\section*{Clearing five zones at the same moment}

A carrier presses on the wafer in five ring-shaped zones, numbered from the centre (1) to the edge (5). An oxide film of thickness $h_i>0$ lies on a stop layer in zone $i$. The task is to choose constant zone pressures $p_i$, with $0\le p_i\le p_{\max,i}$, so that the oxide clears in all zones at the same time $T$, and to make $T$ as short as possible.

\subsection*{Model and conventions}

The removal rates are linear in the pressures. While zone $i$ is still covered, its thickness falls at the rate $(K\mathbf p)_i$, where
\begin{equation}
K=\kappa\begin{pmatrix} b&1&0&0&0\\ 1&b&1&0&0\\ 0&1&b&1&0\\ 0&0&1&b&1\\ 0&0&0&1&b\end{pmatrix}.
\label{eq:K}
\end{equation}
Each zone thus feels its own pressure with weight $b$ and that of each neighbour with weight 1. The matrix stays constant during the run, and the clearing of one zone does not change the rates in the others. Pressures are gauge pressures, and rates are positive for removal.

The model system uses the assumed values $\kappa=0.02$ nm/(s\,kPa) and $b=8$. Since $b>2$, each diagonal entry exceeds the sum of the other entries in its row, so $K$ is invertible. The incoming film is a bowl, thin at the centre and thick at the edge:

\begin{center}
\begin{tabular}{lccccc}
Zone & 1 & 2 & 3 & 4 & 5\\ \hline
$h_i$ (nm) & 400 & 420 & 460 & 520 & 600\\
$p_{\max,i}$ (kPa) & 20 & 20 & 20 & 20 & 25
\end{tabular}
\end{center}

\subsection*{Wrong attempt: do not use this recipe}

\textbf{The argument in this section is wrong, and so is its answer.}

``All zones must finish together, so all zones must be polished at the same rate $r$:
\begin{equation}
K\mathbf p=r\,\mathbf 1,\qquad \mathbf 1=(1,1,1,1,1)^{\mathsf T}.
\label{eq:equal}
\end{equation}
With $\mathbf u=K^{-1}\mathbf 1$ the pressures are $\mathbf p=r\mathbf u$. All $u_i$ are positive here, so the pressure limits allow rates up to
\begin{equation}
r_{\mathrm w}=\min_i\frac{p_{\max,i}}{u_i}=3.55\ \text{nm/s}.
\label{eq:rw}
\end{equation}
Zone 1 sets this limit. The pressures from centre to edge are 20, 17.5, 17.8, 17.5 and 20 kPa. The mean thickness of the five zones is $\bar h=480$ nm, so the wafer clears after
\begin{equation}
T_{\mathrm w}=\frac{\bar h}{r_{\mathrm w}}=135\ \text{s}.\text{''}
\label{eq:Tw}
\end{equation}

\subsection*{The symptom}

Put the claimed time back into the thickness balance of each zone:
\begin{equation}
h_i-r_{\mathrm w}T_{\mathrm w}=h_i-\bar h .
\label{eq:symptom}
\end{equation}
If all zones cleared at $T_{\mathrm w}$, every one of these five numbers would be zero. In zone 5 the balance leaves 120 nm of oxide. In zone 1 it gives −80 nm; the negative sign means that this zone cleared before $T_{\mathrm w}$.

The five differences add up to zero. Unless the incoming film is flat, at least one of them is therefore positive, and oxide remains there. Equal rates carry the incoming bowl down to the stop layer unchanged.

\subsection*{The faulty line}

The fault is equation~\eqref{eq:equal}. At a common rate $r$, zone $i$ clears at $t_i=h_i/r$, and these times agree if and only if the thicknesses agree. What has to be equal is the clearing time, so the rates must be proportional to the thicknesses.

\subsection*{Mended derivation}

Zone $i$ clears at $T$ when its rate times $T$ equals its thickness. For all zones together,
\begin{equation}
T\,K\mathbf p=\mathbf h
\quad\Longrightarrow\quad
\mathbf p=\frac{\mathbf q}{T},\qquad \mathbf q=K^{-1}\mathbf h .
\label{eq:q}
\end{equation}
The vector $\mathbf q$ is the pressure--time dose that each zone needs. Two conditions follow from the limits on $p_i$.

\begin{enumerate}
\item Since $T>0$, the condition $p_i\ge 0$ holds if and only if $q_i\ge 0$. One negative entry of $\mathbf q$ rules out simultaneous clearing for every $T$.
\item The condition $p_i\le p_{\max,i}$ holds if and only if $T\ge q_i/p_{\max,i}$.
\end{enumerate}

If no $q_i$ is negative, the shortest time that meets all the upper limits is
\begin{equation}
T^{*}=\max_i\frac{q_i}{p_{\max,i}},\qquad \mathbf p^{*}=\frac{\mathbf q}{T^{*}} .
\label{eq:Tstar}
\end{equation}
With these pressures the remaining thickness is $h_i(1-t/T^{*})$, so no zone clears early.

Varying the pressures in time does not beat $T^{*}$. Simultaneous clearing at $T$ then requires $\int_0^T\mathbf p\,dt=\mathbf q$, and $p_i\le p_{\max,i}$ again gives $q_i\le p_{\max,i}T$.

For the bowl, all five doses are positive:

\begin{center}
\begin{tabular}{lccccc}
Zone & 1 & 2 & 3 & 4 & 5\\ \hline
$q_i/p_{\max,i}$ (s) & 112 & 103 & 115 & 127 & 137\\
$p_i^{*}$ (kPa) & 16.3 & 15.0 & 16.8 & 18.4 & 25\\
rate $h_i/T^{*}$ (nm/s) & 2.91 & 3.06 & 3.35 & 3.79 & 4.37
\end{tabular}
\end{center}

The largest entry of the first row belongs to zone 5. Hence $T^{*}=137$ s, and the edge zone runs at its pressure limit.

\subsection*{When no recipe exists}

Keep the model but reduce the film in zone 2 to 40 nm. The second row of $K\mathbf q=\mathbf h$ reads
\begin{equation}
\kappa\,(q_1+b\,q_2+q_3)=h_2 .
\label{eq:row2}
\end{equation}
The neighbours' doses alone contribute $\kappa(q_1+q_3)=103$ nm, more than the film that is there. The dose $q_2$ must be negative to compensate, with $q_2/p_{\max,2}=-19.8$ s. By condition 1, this profile has no simultaneous clearing at any $T$.

\subsection*{Size of the error}

For the original bowl, the equal-rate recipe clears zone 1 at 113 s and zone 5 at 169 s. The spread is
\begin{equation}
\frac{h_5-h_1}{r_{\mathrm w}}=56.4\ \text{s},
\label{eq:spread}
\end{equation}
where the mended recipe has zero. The last oxide disappears 31.7 s later than $T^{*}$, which is 23.1\% of $T^{*}$. Compared with $\mathbf p^{*}$, the wrong pressure is 22.5\% too high in zone 1 and 20\% too low in zone 5.

The two equal-rate curves run parallel until zone 1 clears, while the two mended curves converge and reach zero together at $T^{*}$. Plotted is the remaining oxide thickness in zones 1 and 5 against time for both recipes, with the original bowl, $\kappa=0.02$ nm/(s\,kPa) and $b=8$ held fixed.

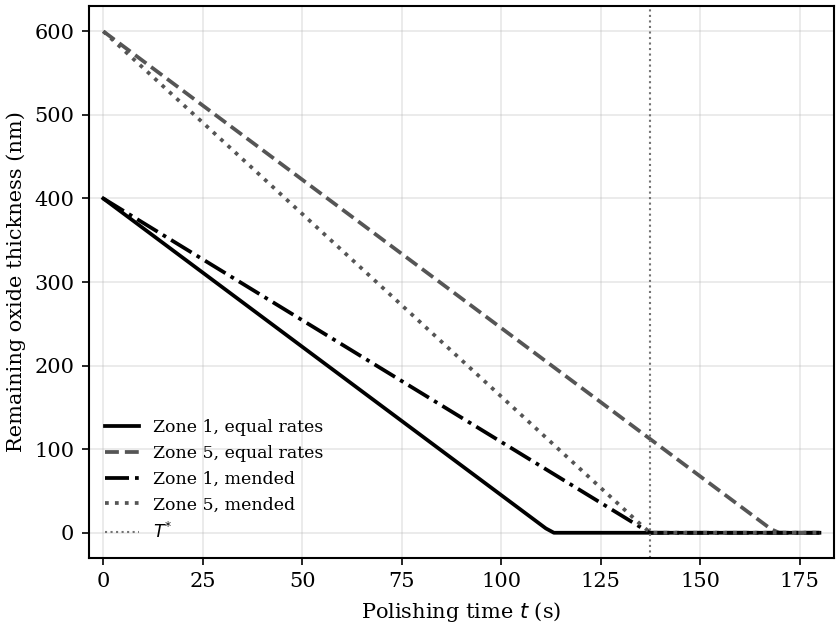

The claimed time $T_{\mathrm w}$ lies 2.09 s below $T^{*}$. Since $T^{*}$ is the shortest time for simultaneous clearing within the pressure limits, the claim cannot be true. The zone-by-zone balance~\eqref{eq:symptom} shows in which zones it fails. For any new recipe, compute $h_i/(K\mathbf p)_i$ for each zone and check that the five times agree.